# Logarithmic drift of a gain-cell storage node

## Statement

A gain cell stores its bit as the potential $V$ of a floating node. An n-channel write transistor connects the node to the write bit line, and the node is also the gate of a read transistor. While the cell holds its bit, the write transistor is off, and its small current changes $V$ in one of two ways.

**Node as source** (low level stored, bit line high). The node rises logarithmically. From $V(0)=0$,

$$V(t)=\frac{nkT}{q}\ln\!\left(1+\frac{t}{t_0}\right),\qquad t_0=\frac{C\,nkT}{qI_0}.$$

For $t\gg t_0$ the rise per decade of time tends to one subthreshold swing, $S=(nkT/q)\ln 10$.

**Node as drain** (high level stored, bit line at 0 V). The node falls linearly, and a permitted fall $\Delta V$ is used up after

$$t_{\rm ret}=\frac{C\,\Delta V}{I_0}.$$

**Feedthrough.** Switching the word line off by a step $\Delta V_{WL}$ first lowers either level by $\delta=C_{ov}\Delta V_{WL}/C$. This shortens the permitted fall of the high level by $\delta$.

## Conventions and premises

- Potentials are measured from the low bit-line level, 0 V. The word line rests at the constant hold potential $V_h$.
- $C$ is the total capacitance of the node, taken as constant. It includes the overlap capacitance $C_{ov}$ to the word line. The bit line has no capacitance to the node.
- The write transistor carries the only current to the node, and charge is treated as continuous.
- The terminal at the lower potential is the source. The off current obeys

$$I=I_0\,e^{(V_{GS}-V_h)/v}\left(1-e^{-V_{DS}/\varphi}\right),\qquad \varphi=\frac{kT}{q},\quad v=n\varphi .$$

Here $I_0$ is the current at $V_{GS}=V_h$ and $V_{DS}\gg\varphi$. The transistor has no body or back-gate terminal at a fixed potential, and its threshold does not depend on $V_{DS}$. The source potential therefore enters the exponent through $V_{GS}$ alone, with the same factor $n$ as the gate potential.

## Problem 1. The drift law

The node starts at $V_0$ and the bit line is held at $V_B$, with $V_B-V\gg\varphi$ throughout. Show that

$$V(t)=v\ln\!\left(e^{V_0/v}+\frac{t}{t_0}\right),\qquad t_0=\frac{Cv}{I_0}.$$

**Solution.** The node is the source, so $V_{GS}=V_h-V$. The drain factor is replaced by 1 because $V_{DS}=V_B-V\gg\varphi$. Electrons leave the node for the bit line, which raises the node potential:

$$C\frac{dV}{dt}=I_0e^{-V/v}.$$

Separating the variables and integrating from $V_0$ at $t=0$ gives

$$\int_{V_0}^{V}e^{V'/v}\,dV'=v\left(e^{V/v}-e^{V_0/v}\right)=\frac{I_0t}{C}.$$

Division by $v$ and a logarithm give the claim. Taking $e^{V_0/v}$ out of the logarithm gives the equivalent form

$$V(t)=V_0+v\ln\!\left(1+\frac{t}{t_1}\right),\qquad t_1=t_0e^{V_0/v}.$$

With $V_0=0$ this is the law of the Statement. The time to reach a level $V_{\max}$ follows by inversion:

$$t_L=t_0\left(e^{V_{\max}/v}-e^{V_0/v}\right).$$

## Problem 2. One swing per decade

Show that the rise between $t$ and $10t$ is smaller than $S$ and tends to $S$ at long times. Show also that the node forgets its starting level.

**Solution.** Write $x=t/t_0$ and $a=e^{V_0/v}$. Then

$$V(10t)-V(t)=v\ln\frac{a+10x}{a+x}=S-v\ln\!\left(1+\frac{9a}{a+10x}\right).$$

The subtracted term is positive, so the rise is below $S$. It vanishes as $x/a=t/t_1\to\infty$, so the rise tends to $S$.

For two starting levels with $a=a_1$ and $a=a_2$, the difference of the potentials at equal times is

$$v\ln\frac{a_1+x}{a_2+x}\;\longrightarrow\;0\qquad(x\to\infty).$$

At fixed $C$, $v$ and $V_0$, the potential depends on time and off current through the product $I_0t$. A tenfold off current therefore acts like a tenfold time: once $t\gg t_1$, it raises the node by nearly one more $S$.

## Problem 3. The node as drain

The bit line is at 0 V and the node falls from $V_1$ to $V_2$, with $V_1>V_2>0$. Show that the time needed obeys

$$\frac{C(V_1-V_2)}{I_0}<t<\frac{C(V_1-V_2)}{I_0}\,\frac{1}{1-e^{-V_2/\varphi}} .$$

**Solution.** The bit line is now the source, so $V_{GS}=V_h$ stays constant while the node moves. The node potential appears in the drain factor alone:

$$C\frac{dV}{dt}=-I_0\left(1-e^{-V/\varphi}\right).$$

Hence

$$t=\frac{C}{I_0}\int_{V_2}^{V_1}\frac{dV}{1-e^{-V/\varphi}}
=\frac{C\varphi}{I_0}\ln\frac{e^{V_1/\varphi}-1}{e^{V_2/\varphi}-1}.$$

Between the limits the integrand exceeds 1 and stays below its value at $V_2$, except at that endpoint itself. This gives both bounds. For $V_2\gg\varphi$ they close on the linear law $t_{\rm ret}=C\,\Delta V/I_0$ with $\Delta V=V_1-V_2$.

The two directions differ because of the source. A rising source reduces its own $V_{GS}$ and throttles the current, whereas a falling drain leaves $V_{GS}$ unchanged.

## Problem 4. Word-line feedthrough

At the end of a write the word line falls by $\Delta V_{WL}>0$, so fast that no charge passes between bit line and node. The charge of the channel leaves through the bit line. Find the shift of the node and its effect on both levels.

**Solution.** Let $C_r=C-C_{ov}$ be the capacitance to electrodes at a fixed potential $V_r$. The node charge is

$$Q=C_{ov}(V-V_{WL})+C_r(V-V_r).$$

It is the same before and after the step, so $C\,dV=C_{ov}\,dV_{WL}$. The node therefore falls by

$$\delta=\frac{C_{ov}\,\Delta V_{WL}}{C}.$$

*High level.* A node written to $V_H$ starts its hold period at $V_H-\delta$. If it must stay above $V_{\min}\gg\varphi$, Problem 3 gives

$$t_H=\frac{C\,(V_H-\delta-V_{\min})}{I_0}.$$

*Low level.* A node written to 0 V starts at $V_0=-\delta$. Its distance to $V_{\max}$ grows by $\delta$, but its initial current is larger than $I_0$ by the factor $e^{\delta/v}$. From Problem 1,

$$t_L=t_0\left(e^{V_{\max}/v}-e^{-\delta/v}\right).$$

Compared with a start at 0 V, the gain in time is $t_0(1-e^{-\delta/v})$, which is less than $t_0$. Both levels shift equally, so their initial separation stays $V_H$. The loss falls on the margin of the high level.

## Problem 5. A cell with a c-axis-aligned IGZO write transistor

Let the write transistor have a c-axis-aligned IGZO channel with a given off current of 10⁻²² A per µm of width at 85 °C. This is its current at $V_{GS}=V_h$, and the exponential law is taken to hold around it. All other parameters are assumed and define a model cell:

| Assumed parameter | Value |
|---|---|
| channel width | 100 nm |
| ideality factor $n$ | 1.3 |
| node capacitance $C$ | 1 fF |
| overlap capacitance $C_{ov}$ | 0.05 fF |
| word-line step $\Delta V_{WL}$ | 2 V |
| written high level $V_H$, also the high bit-line level $V_B$ | 1 V |
| lowest level read as high, $V_{\min}$ | 0.6 V |
| highest level read as low, $V_{\max}$ | 0.3 V |

Each stored level is paired with the constant bit-line potential that pulls against it. Find which level fails first, and when.

**Solution.**

*Scales.* The current is $I_0=$ 1.00 × 10⁻²³ A. The thermal voltage is $\varphi=$ 30.9 mV, so $v=$ 40.1 mV and $S=$ 92.4 mV per decade. The time constant of the drift from 0 V is

$$t_0=\frac{Cv}{I_0},$$

which is 4.01 × 10⁶ s, or 46.4 days.

*Feedthrough.* The word-line step lowers both levels by $\delta=$ 100 mV. The high level starts at 0.900 V and the low level at −0.100 V.

*High level.* The permitted fall is 0.300 V, and the linear law gives

$$t_H=\frac{C\,(V_H-\delta-V_{\min})}{I_0},$$

which is 3.00 × 10⁷ s, or 347 days. Without feedthrough the time would be 463 days. By Problem 3, the neglected drain factor lengthens $t_H$ by a relative amount below 3.6 × 10⁻⁹.

*Low level.* The initial current exceeds $I_0$ by the factor $e^{\delta/v}=$ 12.1. The logarithmic regime therefore begins around $t_1=t_0e^{-\delta/v}$, which is 3.84 days. When the high level reaches its limit, the low level stands at

$$V(t_H)=v\ln\!\left(e^{-\delta/v}+\frac{t_H}{t_0}\right),$$

which is 81.2 mV and still below $V_{\max}$. Over the next decade of time, up to $10t_H$, it would rise by another 92.0 mV, just short of $S$ as Problem 2 requires.

The low level reaches $V_{\max}$ after $t_L=$ 7.09 × 10⁹ s, or 225 years. The drain factor omitted in Problem 1 is at least $1-e^{-(V_B-V_{\max})/\varphi}$ up to this point. Its omission therefore changes $t_L$ by a relative amount below 1.4 × 10⁻¹⁰.

*Result.* The high level fails first, and the retention time of the model cell is $t_H=$ 347 days. The low level would last 236 times as long, because its drift throttles the current that causes it.

The high level falls to $V_{\min}$ long before the low level rises to $V_{\max}$, as the two node potentials show when plotted against time on a logarithmic axis. Both curves start after the feedthrough and hold $I_0=$ 1.00 × 10⁻²³ A, $C=$ 1 fF and the temperature of 85 °C fixed; the high level includes the drain factor of Problem 3. The low level settles onto a straight line that gains nearly one $S$ per decade, whereas the linear fall of the high level appears as a steep drop around $t_H$.

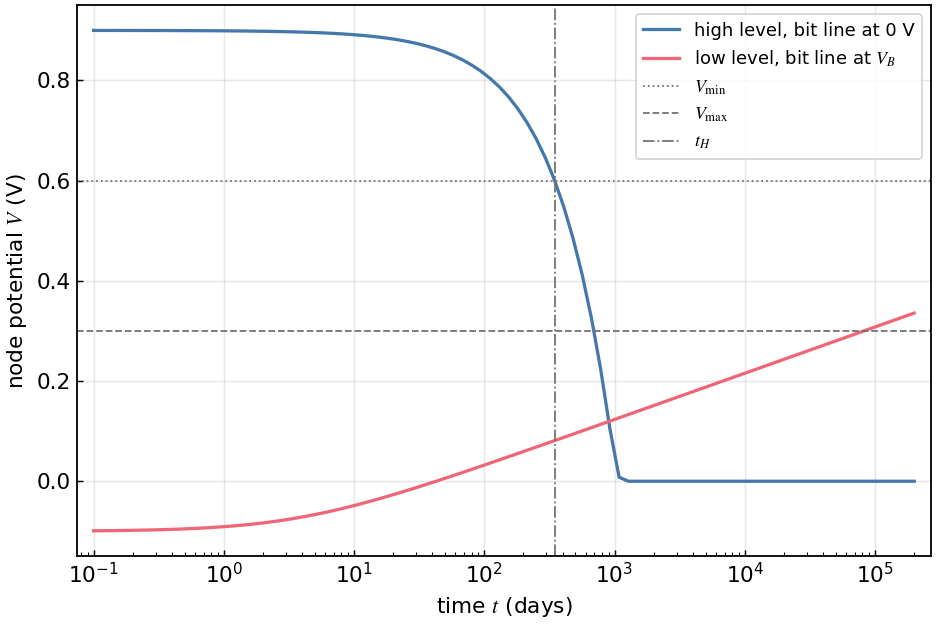

